## Growth stress of plated cobalt from the curvature rate

### Problem

Cobalt is plated by Co²⁺ + 2e⁻ → Co ($n=2$) on one face of a freely bending Si(001) wafer piece, thinned to $h_s$ = 100 µm. The uniform current density is $i$ = 5 mA/cm² and the current efficiency is $\eta$ = 0.8. The deposit has an assumed molar volume $V_m$ = 6.6 cm³/mol, so its thicknesses and stresses are those of a model. For silicon, $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (compiled values, Oses 2018).

The curvature, counted from the start of plating, follows

$$\kappa(t)=at-\tfrac12bt^2,$$

with $a$ = 0.002 m⁻¹ s⁻¹ and $b$ = 0.00002 m⁻¹ s⁻². Find the stress of the newest layer and the mean film stress at $t_1$ = 60 s.

Take constant temperature, linear elasticity, small deflections and equal biaxial stress. The film and its seed layer are much thinner than the substrate, their stiffness is neglected, and buried layers keep their stress. Tension is positive, and $\kappa>0$ means a concave plated face.

### Solution

**1. Substrate modulus.** *Predict: which stress component vanishes at a free face?*

The normal one. For in-plane strain $\varepsilon$, the condition $2C_{12}\varepsilon+C_{11}\varepsilon_{zz}=0$ fixes $\varepsilon_{zz}$. The in-plane stress $(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{zz}$ then equals $M_s\varepsilon$, with

$M_s=C_{11}+C_{12}-2C_{12}^2/C_{11}$ = 180.2 GPa.

**2. Bending.** *Predict: which way does a tensile film bend the piece?*

Measure $z$ from the substrate midplane, so that $\varepsilon=\varepsilon_0-\kappa z$. The film, at $z=h_s/2$, carries a force $f$ per unit width. Force balance gives $\varepsilon_0=-f/(M_sh_s)$. Moment balance reads

$$0=\frac{fh_s}{2}+\int_{-h_s/2}^{h_s/2}M_s(\varepsilon_0-\kappa z)\,z\,dz=\frac{fh_s}{2}-\frac{M_s\kappa h_s^3}{12}.$$

Hence $f=K\kappa$, Stoney's relation, with $K=M_sh_s^2/6$ = 300.4 N. Tension makes the plated face concave.

**3. Growth rate.** *Predict: how much of the current builds thickness?*

The fraction $\eta$. By Faraday's law, with $F$ the Faraday constant, $\eta i/(nF)$ moles deposit per unit area and time. The thickness $h$ therefore grows at

$v=V_m\eta i/(nF)$ = 1.368 nm/s,

reaching $h=vt_1$ = 82.1 nm.

**4. The newest layer.** *Predict: in which two ways can $f$ change?*

With $\zeta$ the height within the film, $f=\int_0^h\sigma(\zeta,t)\,d\zeta$. The Leibniz rule gives

$$\frac{df}{dt}=\sigma(h,t)\,v+\int_0^h\frac{\partial\sigma}{\partial t}\,d\zeta.$$

The first term adds new material. The second describes changes in buried layers and vanishes by our premise. Inserting $f=K\kappa$ yields

$$\boxed{\sigma_{\rm new}=\frac{M_sh_s^2}{6}\,\frac{d\kappa/dt}{V_m\eta i/(nF)}}$$

At $t_1$, $d\kappa/dt=a-bt_1$ = 8.00 × 10⁻⁴ m⁻¹ s⁻¹, so

$\sigma_{\rm new}$ = (300.4 N)(8.00 × 10⁻⁴ m⁻¹ s⁻¹)/(1.368 × 10⁻⁹ m/s) = **176 MPa**, tensile.

**5. The mean stress.** *Predict: is it above or below $\sigma_{\rm new}$?*

Above: the curvature rate falls with time, so earlier layers formed under greater tension, starting from $Ka/v$ = 439 MPa. With $\kappa(t_1)$ = 0.0840 m⁻¹, the force per width is $f$ = 25.2 N/m, and

$\bar\sigma=f/h$ = **307 MPa**.

**6. The efficiency.** *Predict: what if all the current were credited to cobalt?*

The growth rate would be overestimated by the factor $1/\eta$. The same curvature record would then give $\eta\,\sigma_{\rm new}$ = 141 MPa, below the correct value for the model.

The mean stress falls only half as fast as the stress of the newest layer, because the buried layers keep the higher tension with which they formed. Plotted against plating time at $i$ = 5 mA/cm² and $\eta$ = 0.8, both start from 439 MPa; if the curvature law continues to hold beyond $t_1$, $\sigma_{\rm new}$ reaches zero at 100 s, while $\bar\sigma$ is still 220 MPa. The lowest curve, $\eta\,\sigma_{\rm new}$, is what the same record would give for the newest layer with all the current credited to cobalt.

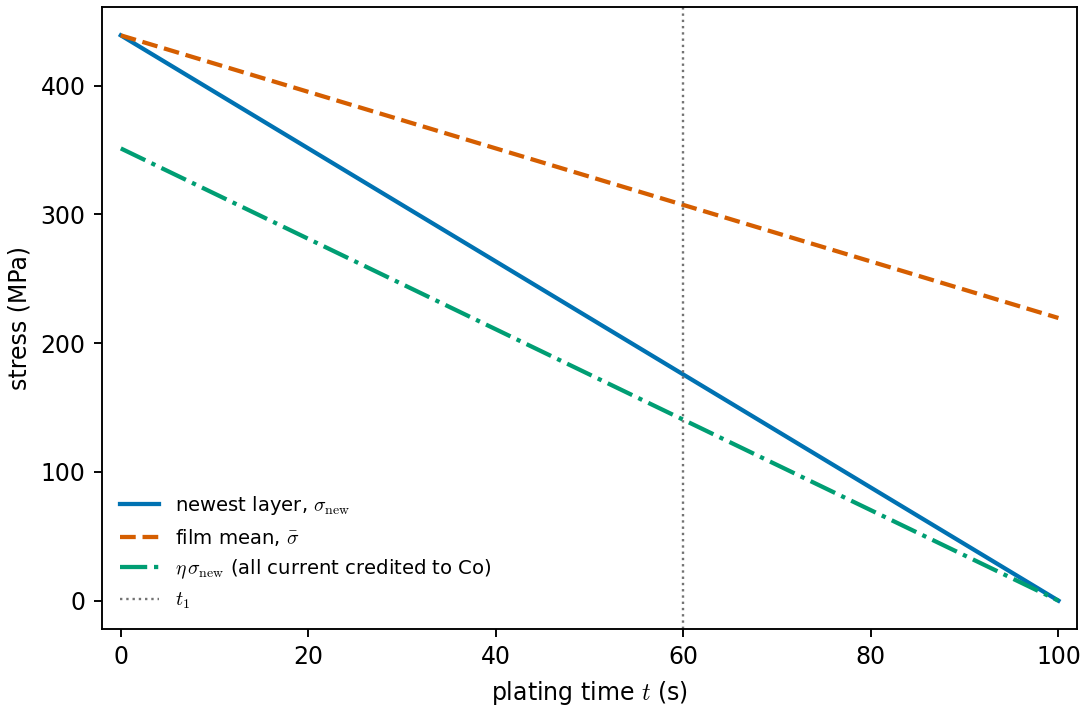

